\section*{Effective-permittivity limit of a drift region with high-$k$ pillars}

\textbf{Problem.} A drift region consists of n-type semiconductor mesas alternating with charge-free insulator pillars. It must block a voltage $V$ while the field in the semiconductor does not exceed a fixed value $E_c$.
(a) Find the blocking-state potential at any pitch.
(b) Take the limit of fine pitch.
(c) Find the smallest specific on-resistance in that limit.
(d) For mesas and pillars of equal width, find how fine the pitch must be for the limit to be approached.
(e) Evaluate the results for a model of silicon mesas between lead zirconate titanate pillars.

\subsection*{Premises and conventions}

SI units are used, $q$ is the elementary charge, and every $\varepsilon$ is an absolute permittivity.

\begin{enumerate}
\item The drift region fills $0<y<L$, is periodic in $x$ and is uniform in the third direction. The mesas have width $a$ and the pillars width $b$. The pitch is $p=a+b$, the semiconductor fraction is $f=a/p$, and $x=0$ is the centre of a mesa.
\item The mesas have permittivity $\varepsilon_s$ and a uniform density $N$ of fully ionised donors. The pillars are linear, isotropic and non-conducting, with permittivity $\varepsilon_i$. They carry no space charge and no remanent polarisation, and the side walls carry no free charge.
\item In the blocking state the planes $y=0$ and $y=L$ are equipotentials across both mesas and pillars, with potential $\varphi=0$ and $\varphi=V>0$ respectively. Thus $V$ is the whole potential drop across the drift region. The field vector is $-\nabla\varphi$, and ``vertical field'' means $\partial_y\varphi$.
\item At the voltage $V$ the mesas are depleted from end to end. A design is admitted as fully depleted if $\partial_y\varphi\ge0$ throughout the mesa, so that the field drives electrons out towards $y=L$.
\item The design must satisfy $|\nabla\varphi|\le E_c$ in the mesa. The critical field $E_c$ is a constant, independent of $N$, $L$ and the widths. The pillars withstand the field that they receive.
\item In the on state each mesa is neutral over its whole width and conducts ohmically, with electron density $N$ and constant mobility $\mu$. The specific resistance $R$ is the resistance of the drift region multiplied by its total area, pillars included.
\end{enumerate}

Two averages over a period will appear, the mean space-charge density and the width-weighted mean permittivity:
\begin{equation}\label{eq:means}
\rho=qfN,\qquad \varepsilon_{\mathrm{eff}}=f\varepsilon_s+(1-f)\varepsilon_i .
\end{equation}
By premise 6, a mesa of extent $w$ in the third direction has resistance $L/(q\mu Naw)$ and occupies the area $pw$. Hence
\begin{equation}\label{eq:R}
R=\frac{Lp}{q\mu Na}=\frac{L}{\mu\rho}.
\end{equation}
The task is therefore to find the largest $\rho$ that the blocking state allows for each $L$, and then the best $L$.

\subsection*{(a) Potential at any pitch}

In the depleted structure Poisson's equation reads
\begin{equation}\label{eq:poisson}
\nabla^2\varphi=-\frac{qN}{\varepsilon_s}\quad\text{in a mesa},\qquad
\nabla^2\varphi=0\quad\text{in a pillar}.
\end{equation}
At a side wall both $\varphi$ and the normal displacement $\varepsilon\,\partial_x\varphi$ are continuous, the latter because the wall is uncharged. By the uniqueness theorem of electrostatics the solution shares the mirror symmetries of the structure. It is therefore enough to solve in $0\le x\le p/2$ with $\partial_x\varphi=0$ at both ends.

The function $Vy/L$ meets the conditions on the two electrodes. It also meets the side-wall conditions, since it does not depend on $x$. The remainder vanishes at $y=0$ and $y=L$ and can be expanded in $\sin k_ny$, with $k_n=n\pi/L$. The uniform source has the expansion
\begin{equation}\label{eq:one}
1=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\sin k_ny,\qquad 0<y<L,
\end{equation}
so the even terms are absent. Write
\begin{equation}\label{eq:series}
\varphi=\frac{Vy}{L}+\frac{qN}{\varepsilon_s}\sum_{n\ \mathrm{odd}}\frac{4}{n\pi k_n^2}\,g_n(x)\sin k_ny .
\end{equation}
Inserting this in \eqref{eq:poisson} and comparing coefficients gives $g_n''-k_n^2g_n=-k_n^2$ in the mesa and $g_n''-k_n^2g_n=0$ in the pillar. The solutions with zero slope at $x=0$ and at $x=p/2$ are
\begin{equation}\label{eq:g}
g_n(x)=\begin{cases}
1-A_n\cosh k_nx, & 0\le x\le a/2,\\
B_n\cosh k_n(p/2-x), & a/2\le x\le p/2 .
\end{cases}
\end{equation}
With $\alpha_n=k_na/2$ and $\beta_n=k_nb/2$, continuity of the potential and of the normal displacement at $x=a/2$ requires
\begin{equation}\label{eq:match}
A_n\cosh\alpha_n+B_n\cosh\beta_n=1,\qquad
\varepsilon_sA_n\sinh\alpha_n=\varepsilon_iB_n\sinh\beta_n .
\end{equation}
The second condition fixes the ratio of the two constants and the first fixes their size:
\begin{equation}\label{eq:AB}
A_n=\frac{\varepsilon_i\sinh\beta_n}{D_n},\qquad
B_n=\frac{\varepsilon_s\sinh\alpha_n}{D_n},
\end{equation}
where
\begin{equation}\label{eq:D}
D_n=\varepsilon_i\sinh\beta_n\cosh\alpha_n+\varepsilon_s\sinh\alpha_n\cosh\beta_n .
\end{equation}
Differentiating \eqref{eq:series} gives the two components of the gradient:
\begin{equation}\label{eq:Ey}
\partial_y\varphi=\frac{V}{L}+\frac{4qNL}{\pi^2\varepsilon_s}\sum_{n\ \mathrm{odd}}\frac{g_n(x)}{n^2}\cos k_ny ,
\end{equation}
\begin{equation}\label{eq:Ex}
\partial_x\varphi=\frac{4qNL}{\pi^2\varepsilon_s}\sum_{n\ \mathrm{odd}}\frac{g_n'(x)}{k_nn^2}\sin k_ny .
\end{equation}
Both $A_n$ and $B_n$ are positive, so each term on the left of the first condition in \eqref{eq:match} lies between 0 and 1. It follows that $0<g_n<1$ and $|g_n'|/k_n<1$. The terms of both sums are then bounded by $1/n^2$ at every pitch. The sums converge uniformly, which justifies the differentiation term by term.

Within the mesa each $g_n$ is largest at $x=0$. For odd $n$ the cosine equals $1$ at $y=0$ and $-1$ at $y=L$. Denote the vertical field at the point $(0,0)$ by $E_0$. Then \eqref{eq:Ey} gives, throughout the mesa,
\begin{equation}\label{eq:range}
\frac{2V}{L}-E_0\le\partial_y\varphi\le E_0 ,
\end{equation}
and the lower value is taken at the point $(0,L)$.

\subsection*{(b) The limit of fine pitch}

Let $p\to0$ at fixed $f$, $L$, $N$ and permittivities. For each $n$ the arguments $\alpha_n$ and $\beta_n$ tend to zero in the ratio $a:b$. The hyperbolic cosines tend to 1 and the hyperbolic sines may be replaced by their arguments, so that
\begin{equation}\label{eq:limAB}
A_n\to\frac{\varepsilon_ib}{\varepsilon_ib+\varepsilon_sa}=\frac{(1-f)\varepsilon_i}{\varepsilon_{\mathrm{eff}}},\qquad
B_n\to\frac{\varepsilon_sa}{\varepsilon_ib+\varepsilon_sa}=\frac{f\varepsilon_s}{\varepsilon_{\mathrm{eff}}} .
\end{equation}
The two limits add up to 1. Hence $g_n\to f\varepsilon_s/\varepsilon_{\mathrm{eff}}$ in mesa and pillar alike, and $g_n'/k_n\to0$, both uniformly in $x$. Because the bound $1/n^2$ does not depend on the pitch, dominated convergence allows the limit to be taken inside the sums. The lateral field \eqref{eq:Ex} vanishes, and the prefactor $qN/\varepsilon_s$ in \eqref{eq:series} combines with the limit of $g_n$ to give $\rho/\varepsilon_{\mathrm{eff}}$.

The remaining sum follows by integrating \eqref{eq:one} twice, with zero values at both ends:
\begin{equation}\label{eq:parabola}
\sum_{n\ \mathrm{odd}}\frac{4}{n\pi k_n^2}\sin k_ny=\frac{y(L-y)}{2}.
\end{equation}
The potential and the vertical field therefore tend to
\begin{equation}\label{eq:phi1}
\varphi_1(y)=\frac{Vy}{L}+\frac{\rho\,y(L-y)}{2\varepsilon_{\mathrm{eff}}},\qquad
E(y)=\frac{V}{L}+\frac{\rho}{\varepsilon_{\mathrm{eff}}}\left(\frac{L}{2}-y\right).
\end{equation}
This is the solution of the one-dimensional equation $\varepsilon_{\mathrm{eff}}\,dE/dy=-\rho$. Mesa and pillar have the same vertical field, so they carry the displacement flux in the ratio $f\varepsilon_s:(1-f)\varepsilon_i$. The slope of the field in the mesa is thereby the fraction $f\varepsilon_s/\varepsilon_{\mathrm{eff}}$ of the slope $qN/\varepsilon_s$ in a uniform layer of the same doping.

\subsection*{(c) The optimum}

The field \eqref{eq:phi1} is largest at $y=0$ and smallest at $y=L$. Premise 5 becomes $E(0)\le E_c$ and premise 4 becomes $E(L)\ge0$. Solved for the mean charge density, these conditions are
\begin{equation}\label{eq:limits}
\rho\le\frac{2\varepsilon_{\mathrm{eff}}(E_cL-V)}{L^2},\qquad
\rho\le\frac{2\varepsilon_{\mathrm{eff}}V}{L^2}.
\end{equation}
Introduce a reduced length and a unit of specific resistance,
\begin{equation}\label{eq:scales}
z=\frac{E_cL}{V},\qquad R_0=\frac{V^2}{\mu\varepsilon_{\mathrm{eff}}E_c^3}.
\end{equation}
A positive $\rho$ requires $z>1$. By \eqref{eq:R} the resistance falls as $\rho$ rises, so at each length the best design takes the tighter of the two conditions as an equality.

For $z\ge2$ the second condition is the tighter. It gives $R=L^3/(2\mu\varepsilon_{\mathrm{eff}}V)=R_0z^3/2$, which increases with $z$ from the value $4R_0$ at $z=2$. No length beyond $z=2$ improves on that value.

For $1<z\le2$ the first condition is the tighter, and
\begin{equation}\label{eq:Rz}
R=\frac{L^3}{2\mu\varepsilon_{\mathrm{eff}}(E_cL-V)}=R_0\,\frac{z^3}{2(z-1)} .
\end{equation}
The logarithmic derivative $3/z-1/(z-1)$ vanishes at $z=3/2$, where $R/R_0=27/8$. That this is the minimum over the whole interval follows from the identity
\begin{equation}\label{eq:identity}
\frac{z^3}{2(z-1)}-\frac{27}{8}=\frac{(2z-3)^2(z+3)}{8(z-1)},
\end{equation}
whose right side is non-negative for $z>1$. Under premises 1 to 6 and in the limit of fine pitch, the optimum specific resistance is thus
\begin{equation}\label{eq:result}
\boxed{\,R_*=\frac{27\,V^2}{8\,\mu\,\varepsilon_{\mathrm{eff}}\,E_c^3}\,},\qquad
\varepsilon_{\mathrm{eff}}=\frac{a\varepsilon_s+b\varepsilon_i}{a+b}.
\end{equation}
Putting $z=3/2$ in \eqref{eq:limits} and \eqref{eq:phi1} gives the design that attains it:
\begin{equation}\label{eq:design}
L_*=\frac{3V}{2E_c},\qquad
N_*=\frac{4\varepsilon_{\mathrm{eff}}E_c^2}{9qfV},\qquad
E(L_*)=\frac{E_c}{3}.
\end{equation}
As a check, the field falls linearly from $E_c$ to $E_c/3$, so its mean is $2E_c/3$, and this multiplied by $L_*$ returns $V$. The triangular profile, $z=2$, has a resistance higher by the factor $32/27$.

For $f=1$ the structure is a uniform semiconductor layer, for which \eqref{eq:phi1} holds with $\varepsilon_{\mathrm{eff}}=\varepsilon_s$. Call its optimum $R_{\mathrm{u}}$. At equal $V$, $\mu$ and $E_c$,
\begin{equation}\label{eq:gain}
\frac{R_{\mathrm{u}}}{R_*}=\frac{\varepsilon_{\mathrm{eff}}}{\varepsilon_s}=f+(1-f)\frac{\varepsilon_i}{\varepsilon_s}.
\end{equation}
The pillars lower the resistance when $\varepsilon_i>\varepsilon_s$. They leave the optimum length and the proportionality to $V^2$ unchanged, and the whole gain comes from the larger mean donor density.

\subsection*{(d) How fine the pitch must be}

Take $b=a$. Then $f=1/2$, $qN=2\rho$ and $\varepsilon_{\mathrm{eff}}=(\varepsilon_s+\varepsilon_i)/2$.

\textbf{Step 1: the departure from $\varphi_1$.} Let $\psi(x,y)$ solve $\nabla^2\psi=-1$ in the rectangle $|x|<a/2$, $0<y<L$, with $\psi=0$ on its boundary. With $\kappa_m=(2m+1)\pi/a$,
\begin{equation}\label{eq:psi}
\psi=\sum_{m=0}^{\infty}\frac{4(-1)^m}{(2m+1)\pi}\,\frac{\cos\kappa_mx}{\kappa_m^2}
\left[1-\frac{\cosh\kappa_m(y-L/2)}{\cosh(\kappa_mL/2)}\right].
\end{equation}
Each term vanishes on the boundary, and applying $-\nabla^2$ leaves the cosine series of the constant 1 on $|x|<a/2$. The potential over one period is
\begin{equation}\label{eq:split}
\varphi=\varphi_1(y)+\frac{\rho}{\varepsilon_{\mathrm{eff}}}\times
\begin{cases}
(\varepsilon_i/\varepsilon_s)\,\psi(x,y), & |x|\le a/2,\\
-\psi(x-a,y), & a/2\le x\le 3a/2 .
\end{cases}
\end{equation}
To verify this, note that $-\nabla^2\varphi$ equals $(\rho/\varepsilon_{\mathrm{eff}})(1+\varepsilon_i/\varepsilon_s)=qN/\varepsilon_s$ in the mesa and zero in the pillar. On the electrodes and side walls $\psi=0$, so the electrode values are correct and $\varphi$ is continuous. Since $\psi$ is even in $x$, the quantity $\varepsilon\,\partial_x\varphi$ equals $(\rho\varepsilon_i/\varepsilon_{\mathrm{eff}})\,\partial_x\psi(a/2,y)$ on both sides of the wall $x=a/2$, and the other wall follows by symmetry. By uniqueness, \eqref{eq:split} is the same function as \eqref{eq:series}.

\textbf{Step 2: the field at the top of the mesa.} Differentiating \eqref{eq:psi} gives
\begin{equation}\label{eq:GL}
\partial_y\psi(0,0)=\frac{4a}{\pi^2}G_L,\qquad
G_L=\sum_{m=0}^{\infty}\frac{(-1)^m\tanh(\kappa_mL/2)}{(2m+1)^2}.
\end{equation}
As $L/a\to\infty$, $G_L$ tends to Catalan's constant $G=0.9160$. From $0<1-\tanh t<2e^{-2t}$ for $t>0$, and $\sum_m(2m+1)^{-2}=\pi^2/8$,
\begin{equation}\label{eq:Gerr}
|G_L-G|<\frac{\pi^2}{4}\,e^{-\pi L/a}.
\end{equation}
For the rest of this part take $a\ll V/E_c$ as a further premise. Since $L>V/E_c$, this gives $a\ll L$, and $G_L$ is replaced by $G$. Then
\begin{equation}\label{eq:E0}
E_0=\frac{V}{L}+\frac{\rho}{\varepsilon_{\mathrm{eff}}}\left(\frac{L}{2}+\ell\right),\qquad
\ell=\frac{4G}{\pi^2}\,\frac{\varepsilon_i}{\varepsilon_s}\,a .
\end{equation}
The field at the top centre of the mesa exceeds the fine-pitch value $E(0)$ by $\Delta=\rho\ell/\varepsilon_{\mathrm{eff}}$.

\textbf{Step 3: $E_0$ is the largest field in the mesa.} There $\nabla^2\varphi$ is constant, so both components of $\nabla\varphi$ are harmonic and $|\nabla\varphi|^2$ is subharmonic. By the maximum principle its largest value lies on the boundary of the mesa. On the electrodes the field is vertical, and by \eqref{eq:range} and premise 4 it lies between 0 and $E_0$.

On a side wall $\psi=0$, so the vertical field is $E(y)$, which lies between 0 and $E(0)$. The bracket in \eqref{eq:psi} lies between 0 and 1, so on the wall $|\partial_x\psi|\le(4a/\pi^2)(\pi^2/8)=a/2$. The lateral field there is consequently at most $\pi^2\Delta/(8G)$, and $(\pi^2/8G)^2=1.81<3$. Premise 4 with \eqref{eq:range} gives $E_0\le2V/L$, which implies $\Delta\le V/L\le E(0)$. On the wall, therefore,
\begin{equation}\label{eq:wall}
|\nabla\varphi|^2\le E(0)^2+3\Delta^2\le\bigl[E(0)+\Delta\bigr]^2=E_0^2 .
\end{equation}
Premises 5 and 4 thus reduce to $E_0\le E_c$ and $E_0\le2V/L$.

\textbf{Step 4: the optimum at finite pitch.} Define
\begin{equation}\label{eq:lambda}
\lambda=\frac{\ell E_c}{V}=\frac{4G}{\pi^2}\,\frac{\varepsilon_i}{\varepsilon_s}\,\frac{aE_c}{V}.
\end{equation}
For $z\ge2$ the depletion condition is the tighter and gives $R=R_0z^2(z+2\lambda)/2$, which increases with $z$. For $1<z\le2$, setting $E_0=E_c$ in \eqref{eq:E0} and using \eqref{eq:R} gives
\begin{equation}\label{eq:Rlam}
\rho=\frac{\varepsilon_{\mathrm{eff}}(E_c-V/L)}{L/2+\ell},\qquad
\frac{R}{R_0}=\frac{z^2(z+2\lambda)}{2(z-1)}=\frac{z^3}{2(z-1)}+\lambda\,\frac{z^2}{z-1}.
\end{equation}
The logarithmic derivative of $R$ is
\begin{equation}\label{eq:logder}
\frac{2}{z}+\frac{1}{z+2\lambda}-\frac{1}{z-1}=\frac{2z^2+(2\lambda-3)z-4\lambda}{z(z+2\lambda)(z-1)} .
\end{equation}
The numerator equals $-\lambda$ at $z=3/2$ and $2$ at $z=2$, and the product of its roots is negative. It has a single positive root, lying between $3/2$ and $2$, at which $R$ takes its minimum $R_{\min}$:
\begin{equation}\label{eq:zlam}
z_\lambda=\frac{3-2\lambda+\sqrt{(3-2\lambda)^2+32\lambda}}{4}.
\end{equation}

\textbf{Step 5: bounds.} In the last form of \eqref{eq:Rlam} the first term is at least $27/8$ by \eqref{eq:identity}. The second is at least $4\lambda$, because $z^2-4(z-1)=(z-2)^2\ge0$. On the other hand, the minimum cannot exceed the value at $z=3/2$, which is $27/8+9\lambda/2$. Dividing by $27/8$ gives
\begin{equation}\label{eq:bounds}
1+\frac{32}{27}\lambda\le\frac{R_{\min}}{R_*}\le1+\frac{4}{3}\lambda .
\end{equation}
For equal widths $R_*$ is therefore approached from above, and it is approached when $\lambda\ll1$. For $\varepsilon_i\ge\varepsilon_s$, fine pitch accordingly means
\begin{equation}\label{eq:fine}
a\ll\frac{\varepsilon_s}{\varepsilon_i}\,\frac{V}{E_c},
\end{equation}
which is stricter than the geometric condition $a\ll V/E_c$ by the ratio of the permittivities.

The value of \eqref{eq:Rlam} at $z=2$ gives a second upper bound, so that $4\lambda\le R_{\min}/R_0\le4+4\lambda$. Let $\varepsilon_i\to\infty$ at fixed $a$. Then $R_0\to0$ and $\varepsilon_i/\varepsilon_{\mathrm{eff}}\to2$, so
\begin{equation}\label{eq:floor}
R_{\min}\to\lim 4\lambda R_0=\frac{32G}{\pi^2}\,\frac{aV}{\mu\varepsilon_sE_c^2}.
\end{equation}
At a fixed width, raising the pillar permittivity thus leads to a finite resistance proportional to $a$.

\subsection*{(e) Numerical illustration}

Silicon mesas and lead zirconate titanate pillars of equal width are to block $V=600$ V. For silicon take $\varepsilon_s=11.7\,\varepsilon_0$, where $\varepsilon_0$ is the vacuum permittivity (compiled static value, Ioffe Institute). The pillars are represented by the linear, charge-free insulator of premise 2, with an assumed $\varepsilon_i=1000\,\varepsilon_0$. The mesas are given an assumed mobility $\mu=1000\ \mathrm{cm^2/(V\,s)}$ and an assumed critical field $E_c=30$ V/$\mu$m. The results below are those of this model.

Equation \eqref{eq:means} gives $\varepsilon_{\mathrm{eff}}=505.9\,\varepsilon_0$, and in the fine-pitch limit the pillars carry $98.8$ per cent of the displacement flux. The design \eqref{eq:design} is
\begin{equation}
L_*=30\ \mu\mathrm{m},\qquad N_*=3.73 \times 10^{16}\ \mathrm{cm^{-3}},
\end{equation}
and its field falls from $30$ V/$\mu$m at the top to $10$ V/$\mu$m at the bottom. Equation \eqref{eq:result} gives
\begin{equation}
R_*=1.00\ \mathrm{m\Omega\,cm^2}.
\end{equation}
A uniform layer with the same $\mu$ and $E_c$ has the same optimum length, a doping of $4.31 \times 10^{14}\ \mathrm{cm^{-3}}$ and $R_{\mathrm{u}}=43.4\ \mathrm{m\Omega\,cm^2}$. The gain \eqref{eq:gain} is a factor of $43.2$.

At finite pitch, \eqref{eq:E0} gives $\ell=31.7\,a$. Equations \eqref{eq:lambda}, \eqref{eq:zlam} and \eqref{eq:Rlam} then give the following optimum designs for three mesa widths.

\begin{center}
\begin{tabular}{cccccc}
\hline
$a$ ($\mu$m) & $\lambda$ & $L$ ($\mu$m) & $N$ ($\mathrm{cm^{-3}}$) & $R_{\min}$ ($\mathrm{m\Omega\,cm^2}$) & $R_{\min}/R_*$\\
\hline
$0.02$ & $0.0317$ & $30.2$ & $3.60 \times 10^{16}$ & $1.05$ & $1.04$\\
$0.2$ & $0.317$ & $31.7$ & $2.79 \times 10^{16}$ & $1.42$ & $1.41$\\
$1$ & $1.59$ & $34.8$ & $1.45 \times 10^{16}$ & $2.99$ & $2.98$\\
\hline
\end{tabular}
\end{center}

The bound \eqref{eq:Gerr} is largest for the widest mesa, where it equals $8.9 \times 10^{-48}$. For that mesa the pitch is $5.8$ per cent of the length, yet $\lambda$ exceeds 1, and the gain over the uniform layer is $14.5$ instead of $43.2$. By \eqref{eq:bounds}, the optimum exceeds the effective-permittivity limit $R_*$ by at most one tenth if $4\lambda/3\le1/10$, which in this model means $a\le47.3$ nm.

The width $a=b$ is varied in the figure, which shows $R_{\min}$ at $V=600$ V and the same $\varepsilon_s$, $\mu$ and $E_c$, for $\varepsilon_i=1000\,\varepsilon_0$ and for one tenth and ten times that permittivity. The middle curve stays within one tenth of its limit $R_*$ up to the marked width of 47.3 nm, and the higher the permittivity, the narrower the mesas must be for the curve to level off. All three curves lie above the line \eqref{eq:floor} for $\varepsilon_i\to\infty$, so for wide mesas a further rise in permittivity gains little.

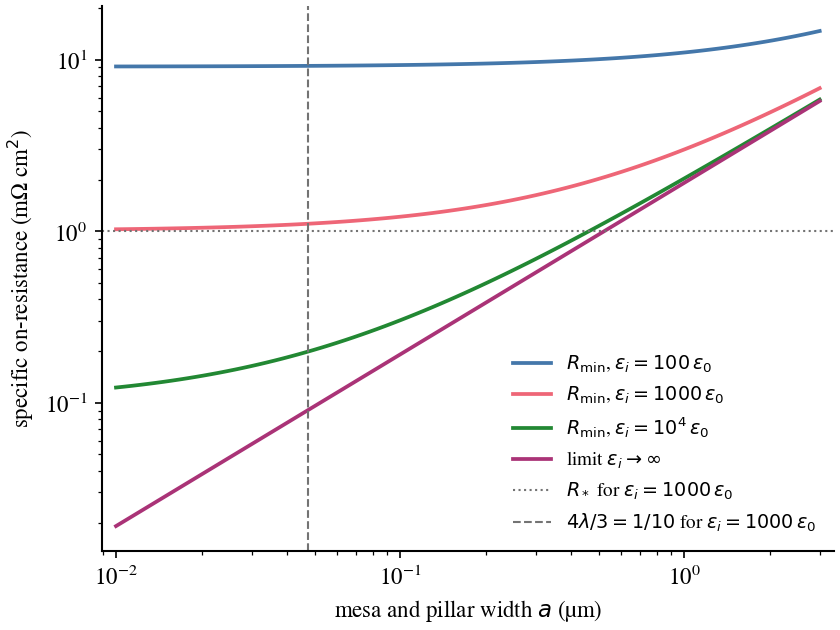

